The des Cloizeaux law for semidilute polymer solutions

Conventions and premises

Identical flexible linear chains of N monomers each are dissolved in a space of d dimensions and are in equilibrium at temperature T. The concentration c is the number of monomers per d-dimensional volume, so that the number density of chains is c/N. The osmotic pressure Π is the pressure of the chains on a boundary that the solvent can cross. It is an energy per d-dimensional volume, and hence a force per length when d = 2. The symbol k denotes Boltzmann's constant, R the root-mean-square end-to-end distance of a chain in the solution, and ξ the correlation length of the monomer concentration. The sign ~ means equality up to a positive factor that depends on neither N nor c.

Premise 1 (self-similar chain). An isolated chain has the size

R₀ = a N^ν, with 1/d < ν ≤ 1,   (1)

where the length a does not depend on N. Equivalently N = (R₀/a)^D, so the chain is a fractal of dimension D = 1/ν, which is smaller than d. We define a reduced concentration φ and a positive exponent p by

φ = c a^d,   p = 1/(dν − 1).   (2)

Premise 2 (invariance under regrouping). The state of the solution is specified by a, N, c and kT. Let λ consecutive monomers be counted as one new monomer, with a redefined so that R₀ stays the same. Then Π, ξ and R keep their values, and they are the same functions of the new variables as of the old ones.

Premise 3 (independence of chain length). When N → ∞ at fixed c, both Π and ξ tend to finite, nonzero limits.

Premise 4 (random-walk growth at large scales). When N → ∞ at fixed c, the ratio R²/N tends to a finite, nonzero limit.

Premises 2 to 4 are laid down for N ≫ 1 and φ^(−p) ≫ 1, with N treated as a continuous variable. In the dilute limit, c → 0 at fixed N, the pressure obeys van 't Hoff's law Π = kT c/N, and R tends to R₀.

Problem 1. The size exponent of the Flory model

The Flory model assigns to an isolated chain of trial size r the free energy

F/kT = r²/(N b²) + v N²/r^d,   (3)

for 2 ≤ d ≤ 4. The first term is the entropic cost of stretching a random walk of step length b. The second is the repulsion of N monomers spread over a volume r^d, with an excluded volume v > 0. Identify R₀ with the minimum of F, find ν, and check that Premise 1 is met.

Solution. The derivative of (3) with respect to r vanishes when

2r/(N b²) = d v N²/r^(d+1).

The second derivative, 2/(N b²) + d(d + 1) v N²/r^(d+2), is positive, so the stationary point is the minimum. Solving for it gives R₀^(d+2) = (d/2) v b² N³. This has the form (1), with a = (d v b²/2)^(1/(d+2)) and

ν = 3/(d + 2).   (4)

The Flory exponent is thus 3/5 in three dimensions and 3/4 in two. It is smaller than 1, and dν − 1 = (2d − 2)/(d + 2) is positive in the stated range of d, as Premise 1 requires. Problems 2 to 6 use the general form (1) and hold for any ν that Premise 1 allows.

Problem 2. Overlap and blobs

(a) Define the overlap concentration c* as the concentration at which there is one chain per volume R₀^d. Find its dependence on N.

(b) Define a blob as a piece of chain of g monomers, with the size ℓ = a g^ν, whose internal concentration g/ℓ^d equals the concentration c of the solution. Find g and ℓ, and express the number of blobs per chain through x = c/c*.

(c) Find the range of concentration in which both g and N/g are at least as large as a chosen number n₀.

Solution. (a) The condition (c*/N) R₀^d = 1 gives

c* = N/R₀^d = a^(−d) N^(1 − dν).   (5)

Since dν > 1, the overlap concentration falls to zero as the chains grow. At any fixed c, sufficiently long chains therefore overlap. The ratio of c to c* is

x = c/c* = φ N^(dν − 1) = φ N^(1/p).   (6)

(b) The defining condition g/(a g^ν)^d = c reads g^(1 − dν) = φ. Hence

g = φ^(−p),   ℓ = a φ^(−νp),   c/g = ℓ^(−d).   (7)

Neither g nor ℓ contains N. The last relation says that the number density of blobs is one per blob volume, so the blobs fill space. Raising (6) to the power p gives

N/g = x^p.   (8)

At c = c* a chain is a single blob, and above c* it consists of x^p blobs. The condition φ^(−p) ≫ 1 attached to the premises means that a blob contains many monomers. We call a solution semidilute when

1 ≪ g ≪ N.   (9)

(c) From (7), φ = g^(−1/p). The requirement n₀ ≤ g ≤ N/n₀ can be met when N ≥ n₀², and it confines c between

c_min = a^(−d) (N/n₀)^(−1/p) and c_max = a^(−d) n₀^(−1/p).

The ratio of these bounds is

c_max/c_min = (N/n₀²)^(dν − 1).   (10)

The semidilute range widens without bound as N grows. At a given N > n₀² it is the narrower, the closer dν lies to 1.

Problem 3. The scaling forms

Use dimensional analysis and Premise 2 to show that N and c enter the reduced quantities ΠN/(kT c), ξ/R₀ and R/R₀ through the single variable x.

Solution. The quantity ΠN/(kT c) is dimensionless. Of the variables a, N, c and kT, the last is the one that carries an energy, so it cannot enter a dimensionless combination. The other three form the two independent combinations φ and N. Therefore

Π/kT = (c/N) Φ(φ, N)

with some function Φ.

Regrouping divides both the number of monomers per chain and the number of monomers per volume by λ. To keep a N^ν fixed, the length a must be multiplied by λ^ν. The transformation is

N′ = N/λ,   c′ = c/λ,   a′ = a λ^ν,   φ′ = φ λ^(dν − 1).   (11)

Two regroupings by λ₁ and λ₂ are the same as one by λ₁λ₂, so (11) is a renormalisation transformation. It leaves the chain density c/N unchanged. By Premise 2 it leaves Π unchanged as well, and thus

Φ(φ, N) = Φ(φ λ^(dν − 1), N/λ).

The variable x is an invariant of (11), because

φ′ N′^(dν − 1) = φ λ^(dν − 1) (N/λ)^(dν − 1) = φ N^(dν − 1).

Conversely, take two states (φ, N) and (φ′, N′) within the range of the premises that have the same x. The choice λ = N/N′ maps the first onto the second, so Φ has the same value for both. Hence Φ is a function of x. The ratios ξ/R₀ and R/R₀ are also dimensionless and invariant under (11), and the same argument applies to them. The result is

Π/kT = (c/N) f(x),   ξ = R₀ G(x),   R = R₀ H(x).   (12)

The dilute limit fixes f(0) = 1 and H(0) = 1. Isotherms for different chain lengths fall on one curve when ΠN/(kT c) is plotted against c/c*.

Problem 4. The osmotic pressure

Without supposing that f is a power of x, use Premise 3 to find its behaviour at large x. Deduce the pressure of a semidilute solution.

Solution. By (8), 1/N = x^(−p)/g. Insert this into the first of equations (12) and use c/g = ℓ^(−d):

Π/kT = ℓ^(−d) [x^(−p) f(x)].

At fixed c the length ℓ is fixed, and by (6) the limit N → ∞ is the limit x → ∞. All the dependence on N is in the bracket. Premise 3 is therefore equivalent, for the pressure, to the statement that the bracket tends to a finite positive number A:

f(x)/x^p → A as x → ∞.

Since f is a function of x, its amplitude A depends on neither N nor c. The power law for f has thus been derived from the premises. With ℓ from (7), the pressure becomes

Π/kT = A ℓ^(−d) = A a^(−d) φ^m,   m = dνp = dν/(dν − 1).   (13)

This is the des Cloizeaux law, Π/kT ~ c^(dν/(dν − 1)). It holds in the semidilute range (9), in the sense that the ratio of its two sides tends to 1 as N/g → ∞. Its exponent can also be written

m = 1 + p = d/(d − D),   (14)

so it is fixed by the dimension of space and the fractal dimension of one chain. It increases without bound as D approaches d.

Written as Π = A kT c/g, the law has the form of van 't Hoff's law with the density of blobs, c/g, in place of the density of chains, c/N, and with the extra factor A. The pressure exceeds that of an ideal gas of the same chains by the factor A N/g.

Problem 5. The correlation length

Find ξ in the semidilute range, and express the pressure through it.

Solution. The size of an isolated chain can be written in terms of blobs. From (1), ℓ = a g^ν and (8),

R₀ = ℓ (N/g)^ν = ℓ x^(νp).

The second of equations (12) then reads

ξ = ℓ [x^(νp) G(x)].

As in Problem 4, the bracket holds all the dependence on N, and Premise 3 makes it tend to a finite positive number B as x → ∞. Hence

ξ = B ℓ = B a φ^(−ν/(dν − 1)).   (15)

The blob size, which was introduced by a geometrical definition, is the correlation length up to a constant factor. It decreases as the solution is concentrated, and ξ/R₀ = B x^(−νp) tends to zero far above the overlap concentration.

Eliminating ℓ between (13) and (15) gives

Π ξ^d/kT = A B^d, that is, Π/kT ~ ξ^(−d).   (16)

The product of the pressure and the correlation volume is a fixed multiple of kT, independent of both the concentration and the chain length.

Problem 6. The size of a chain among the others

Use Premise 4 to find R in the semidilute range. Then find the number n = (c/N) R^d of chains per volume R^d, and compare d = 3 with d = 2.

Solution. Squaring the expression for R₀ in Problem 5 and splitting off one factor N/g gives

R₀² = ℓ² (N/g)^(2ν) = ℓ² (N/g) x^((2ν − 1)p).

The third of equations (12) becomes

R²/N = (ℓ²/g) [x^((2ν − 1)p) H(x)²].

By Premise 4 the bracket tends to a finite positive number C. Since ℓ²/g = a² g^(2ν − 1), equation (7) yields

R² = C (N/g) ℓ² = C a² N φ^(−(2ν − 1)/(dν − 1)).   (17)

Apart from the factor C, this is the mean square length of a random walk of N/g steps of length ℓ. Relative to the isolated chain, R²/R₀² = C x^(−(2ν − 1)p). For ν > 1/2 a chain therefore shrinks as the concentration rises.

To count the chains, write c/N = (g/N) ℓ^(−d) and insert (17):

n = C^(d/2) (N/g)^(d/2 − 1).   (18)

For d = 3 the number n grows as (N/g)^(1/2), so the volume spanned by one chain is shared by more and more chains as x increases. For d = 2 it is the constant C. In that case the exponent of φ in (17) is −1 whatever the value of ν, and

R² = C N/c for d = 2.   (19)

In a plane, the area R² spanned by a chain is a fixed multiple of the area N/c available per chain. Consequently the concentration dependence of R carries no information on ν in two dimensions, whereas that of Π and ξ does.

Problem 7. Flory values and the lattice mean-field theory

(a) Evaluate the exponents of (13), (15) and (17) with the Flory value (4).

(b) In the athermal Flory–Huggins lattice model, each site of volume a^d holds a monomer or a solvent molecule, and φ is the fraction of sites held by monomers. Up to terms linear in φ, the mean-field free energy per site is kT ψ, with

ψ = (φ/N) ln φ + (1 − φ) ln(1 − φ).

Find the pressure and compare it with (13).

Solution. (a) With dν − 1 = (2d − 2)/(d + 2) and 2ν − 1 = (4 − d)/(d + 2), the three exponents are

m = 3d/(2d − 2),   νp = 3/(2d − 2),   (2ν − 1)p = (4 − d)/(2d − 2).

In three dimensions they give

Π ~ c^(9/4),   ξ ~ c^(−3/4),   R² ~ N c^(−1/4),   (20)

so that R itself falls as c^(−1/8). In two dimensions they give Π ~ c³, ξ ~ c^(−3/2) and R² ~ N/c.

(b) A volume V has the free energy kT ψ V/a^d. At a fixed number of monomers φ is proportional to 1/V, and the pressure is minus the derivative of the free energy with respect to V. Thus the mean-field pressure Π_MF obeys Π_MF a^d/kT = φ dψ/dφ − ψ, from which terms of ψ linear in φ drop out. Carrying out the derivative,

Π_MF a^d/kT = φ/N − φ − ln(1 − φ) = φ/N + φ²/2 + φ³/3 + …   (21)

For N → ∞ and small φ the mean-field pressure is proportional to φ². The exponent of (13) differs from 2 by

m − 2 = (2 − dν)/(dν − 1).

For dν < 2 this difference is positive. The ratio of (13) to the long-chain limit of (21) then behaves as φ^(m − 2), up to a constant factor, and vanishes as φ → 0. With Flory values, m − 2 is 1/4 for d = 3, 1 for d = 2 and 0 for d = 4.

The first two terms of (21) can be written (φ/N)(1 + Nφ/2). They depend on the combination Nφ, which coincides with the invariant x of (6) when dν = 2. For dν < 2 the mean-field pressure has a limit independent of N, as Premise 3 demands, but it lacks the invariance of Premise 2.

Problem 8. Stiffness, fluctuations and work

For the limiting isotherm (13), find the osmotic modulus K = c dΠ/dc, the number fluctuations in a large open region, and the reversible isothermal work per monomer needed to concentrate the solution from c₁ to c₂.

Solution. Differentiating a power law gives

K = m Π.   (22)

For a large region that exchanges chains with the rest of the solution, let S₀ be the variance of the number of monomers divided by its mean. The compressibility theorem states that S₀ = kT dc/dΠ. With (22) and Π = A kT c/g,

S₀ = kT c/(m Π) = g/(m A).   (23)

Van 't Hoff's law gives S₀ = N in the dilute limit. Above overlap the number of monomers in a blob takes the place of the number in a chain, and S₀ falls as c^(−p).

The volume per monomer is 1/c, so the work per monomer is the integral of −Π d(1/c) = Π dc/c². The integrand is proportional to c^(m − 2), and its antiderivative is Π/[(m − 1)c]. Using m − 1 = p,

w = ∫ Π dc/c² = (A kT/p) (1/g₂ − 1/g₁),   (24)

where the integral runs from c₁ to c₂, and g₁ and g₂ are the blob contents at these concentrations. The work per chain is N w. It equals A kT/p times the increase in the number of blobs per chain, so each additional blob costs the work (dν − 1) A kT.

Problem 9. Reading ν from an isotherm of finite chains

(a) Express ν through the exponent m.

(b) As a model of the passage from the dilute to the semidilute range, assume

f(x) = 1 + A x^p,   (25)

which has the two limits found in Problems 3 and 4. Find the local slope m_loc = d ln Π/d ln c, and the error made in ν if m_loc is used in place of m.

Solution. (a) Solving m = dν/(dν − 1) for ν gives

ν = m/[d(m − 1)].   (26)

(b) Put y = A x^p = A N/g. Then Π = kT (c/N)(1 + y), and y is the ratio of the des Cloizeaux term to the van 't Hoff term. Since y is proportional to c^p,

m_loc = 1 + p y/(1 + y) = m − p/(1 + y).   (27)

The slope rises monotonically from 1 in the dilute limit towards m. It lies within a fraction δ of m, for δ < p/m, when p/(1 + y) ≤ δ m. This condition is c ≥ c_δ, with

c_δ = c* [(p/(δ m) − 1)/A]^(1/p).   (28)

Now insert m_loc into (26). Because m_loc = (1 + m y)/(1 + y) and m_loc − 1 = p y/(1 + y), the apparent size exponent is

ν_app = (1 + m y)/(d p y) = ν + (ν − 1/d)/y.   (29)

Within the model (25), a slope taken at finite chain length overestimates ν. At fixed concentration the excess is inversely proportional to N.

Problem 10. A polymer monolayer on water: exponents and range

Consider a model of a poly(methyl methacrylate) monolayer on water. The chains are taken to be insoluble, to lie in the plane of the surface and to obey Premises 1 to 4 with d = 2. The size exponent is assumed to be ν = 4/7, the Duplantier–Saleur value for a planar chain at its theta point, and the length a = 0.50 nm is assumed as well. The chains have N = 10000 repeat units C₅H₈O₂, each of mass M = 100.12 amu. All results below belong to this model.

(a) Identify Π, and find the powers of c that govern the semidilute monolayer.

(b) Find R₀, c* and the semidilute range for n₀ = 10. Compare with a monolayer of the same N that has the Flory exponent 3/4.

Solution. (a) Let a movable barrier separate the covered surface, of tension γ, from clean water, of tension γ₀. Water passes beneath the barrier and the chains do not, so the barrier is the boundary in the definition of Π. The net force per length on it is the surface pressure, Π = γ₀ − γ.

For d = 2 and ν = 4/7 we have dν − 1 = 1/7, so p = 7 and νp = 4. The fractal dimension is D = 7/4, and the pressure exponent is

m = 2ν/(2ν − 1) = (8/7)/(1/7) = 8.

Equations (7), (13), (15) and (19) become

Π = A kT a¹⁴ c⁸,   g = (c a²)^(−7),   ξ = B ℓ = B a (c a²)^(−4),   R² = C N/c.   (30)

The pressure doubles when the concentration is multiplied by 2^(1/8) = 1.09. For the Flory exponent 3/4, where m = 3, the corresponding factor is 2^(1/3) = 1.26.

(b) Equations (1) and (5) give

R₀ = a N^(4/7) = 96.5 nm,   c* = a^(−2) N^(−1/7) = 1.07 nm⁻².

The mass per area is Γ = M c, and its value at overlap is 0.178 mg/m². The bounds of Problem 2(c) are

c_min = 1.49 nm⁻²,   c_max = 2.88 nm⁻².

Their ratio, by (10), is (N/n₀²)^(1/7) = 1.93. Across this range the pressure (30) changes by the eighth power of that ratio, a factor of 193. For the Flory exponent, dν − 1 = 1/2 and the same chain length gives the wider concentration ratio 10. To reach a tenfold range of concentration with ν = 4/7, the chains would need N = 1.0 × 10⁹ repeat units.

Problem 11. The isotherm of the model monolayer

For the monolayer of Problem 10 take T = 295 K and the assumed amplitudes A = 1 and C = 1.

(a) Tabulate Γ, g, N/g, ℓ, R and Π at c = 1.6, 2.0, 2.4 and 2.8 nm⁻².

(b) Find K and S₀ at the second of these concentrations, and the work per chain needed to compress the layer from the first to the last.

(c) With the assumed crossover function (25), find the local slope and the apparent size exponent at the first two concentrations. Find also where the slope comes within the fraction δ = 0.02 of 8.

Solution. (a) All four concentrations lie between c_min and c_max. For each, form φ = c a², take g = φ^(−7) and ℓ = a φ^(−4), and then use Π = A kT/ℓ² and R = (C N/c)^(1/2).

c (nm⁻²) | Γ (mg/m²) | g | N/g | ℓ (nm) | R (nm) | Π (mN/m)
1.6 | 0.266 | 610 | 16.4 | 19.5 | 79.1 | 0.0107
2.0 | 0.333 | 128 | 78.1 | 8 | 70.7 | 0.0636
2.4 | 0.399 | 35.7 | 280 | 3.86 | 64.5 | 0.274
2.8 | 0.466 | 12.1 | 824 | 2.08 | 59.8 | 0.939

In each row the lengths are ordered as a < ℓ < R < R₀. From the first row to the last the concentration rises by a factor of 1.75. The chain size falls by a factor of 1.32, the blob size falls by a factor of 9.38, and the pressure rises by a factor of 88.0. The last factor is the square of the preceding one, in accordance with Π/kT ~ ξ^(−2).

(b) At c = 2.0 nm⁻², equations (22) and (23) give

K = m Π = 0.509 mN/m,   S₀ = g/(m A) = 16.

An ideal gas of the same chains has S₀ = N, which is larger by a factor of 625. By (24), the work per chain is A kT/7 times the difference between the last and the first entry for N/g, which comes to 115 kT.

(c) For d = 2 and ν = 4/7, equations (27) and (29) read

m_loc = 8 − 7/(1 + y),   ν_app = 4/7 + 1/(14y),   y = A N/g.

At c = 1.6 nm⁻² the local slope is 7.60 and the apparent exponent is 0.5758. At c = 2.0 nm⁻² they are 7.91 and 0.5723, to be compared with the limits 8 and 4/7 = 0.5714. Equation (28) gives c_δ = 1.83 nm⁻², which is 1.71 times the overlap concentration and lies inside the semidilute range. From this concentration up to c_max = 2.88 nm⁻², the logarithmic slope of the model isotherm lies within the fraction 0.02 of the des Cloizeaux exponent 2ν/(2ν − 1) = 8.

The crossover function (25) gives the model isotherm Π = kT (c/N)(1 + A N/g), plotted here on logarithmic axes for N = 10000 and for chains ten times shorter and ten times longer, all with ν = 4/7, a = 0.5 nm, A = 1 and T = 295 K. Well below its overlap concentration each isotherm follows van 't Hoff's law, with slope 1 and a pressure proportional to 1/N. Above overlap the three curves merge into the des Cloizeaux line (30), which has slope 8 and does not depend on N, and the longer the chains, the lower the concentration at which they join it.

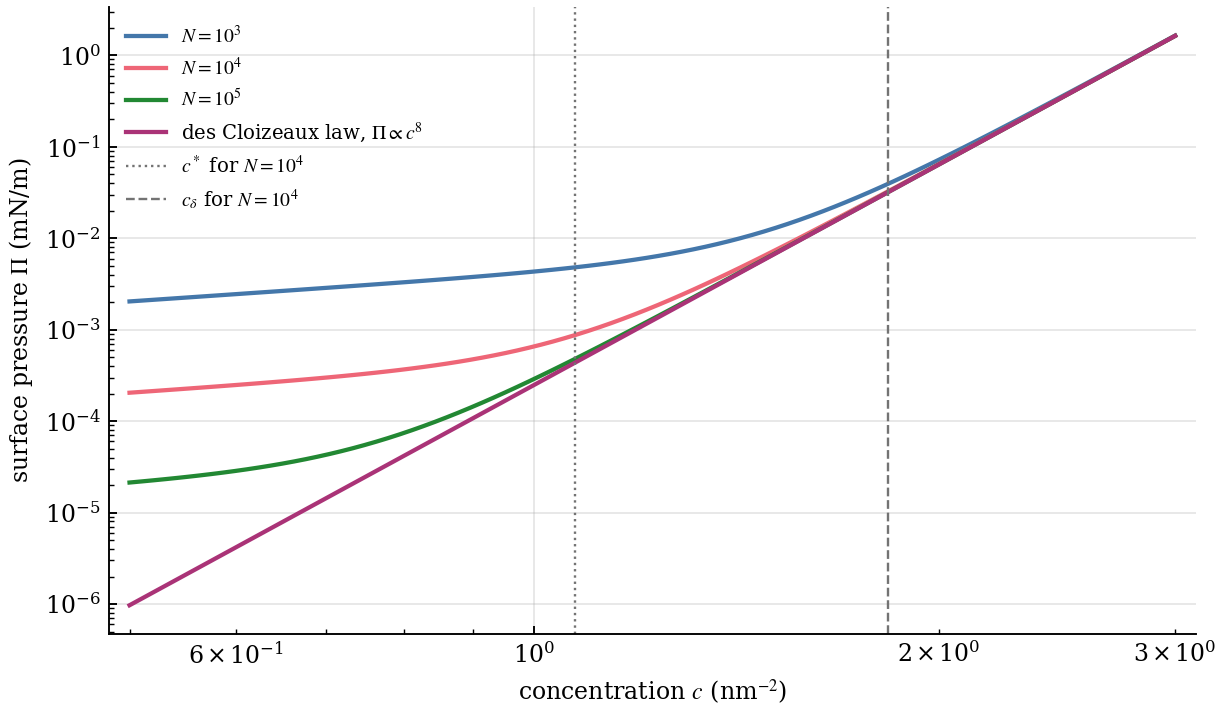

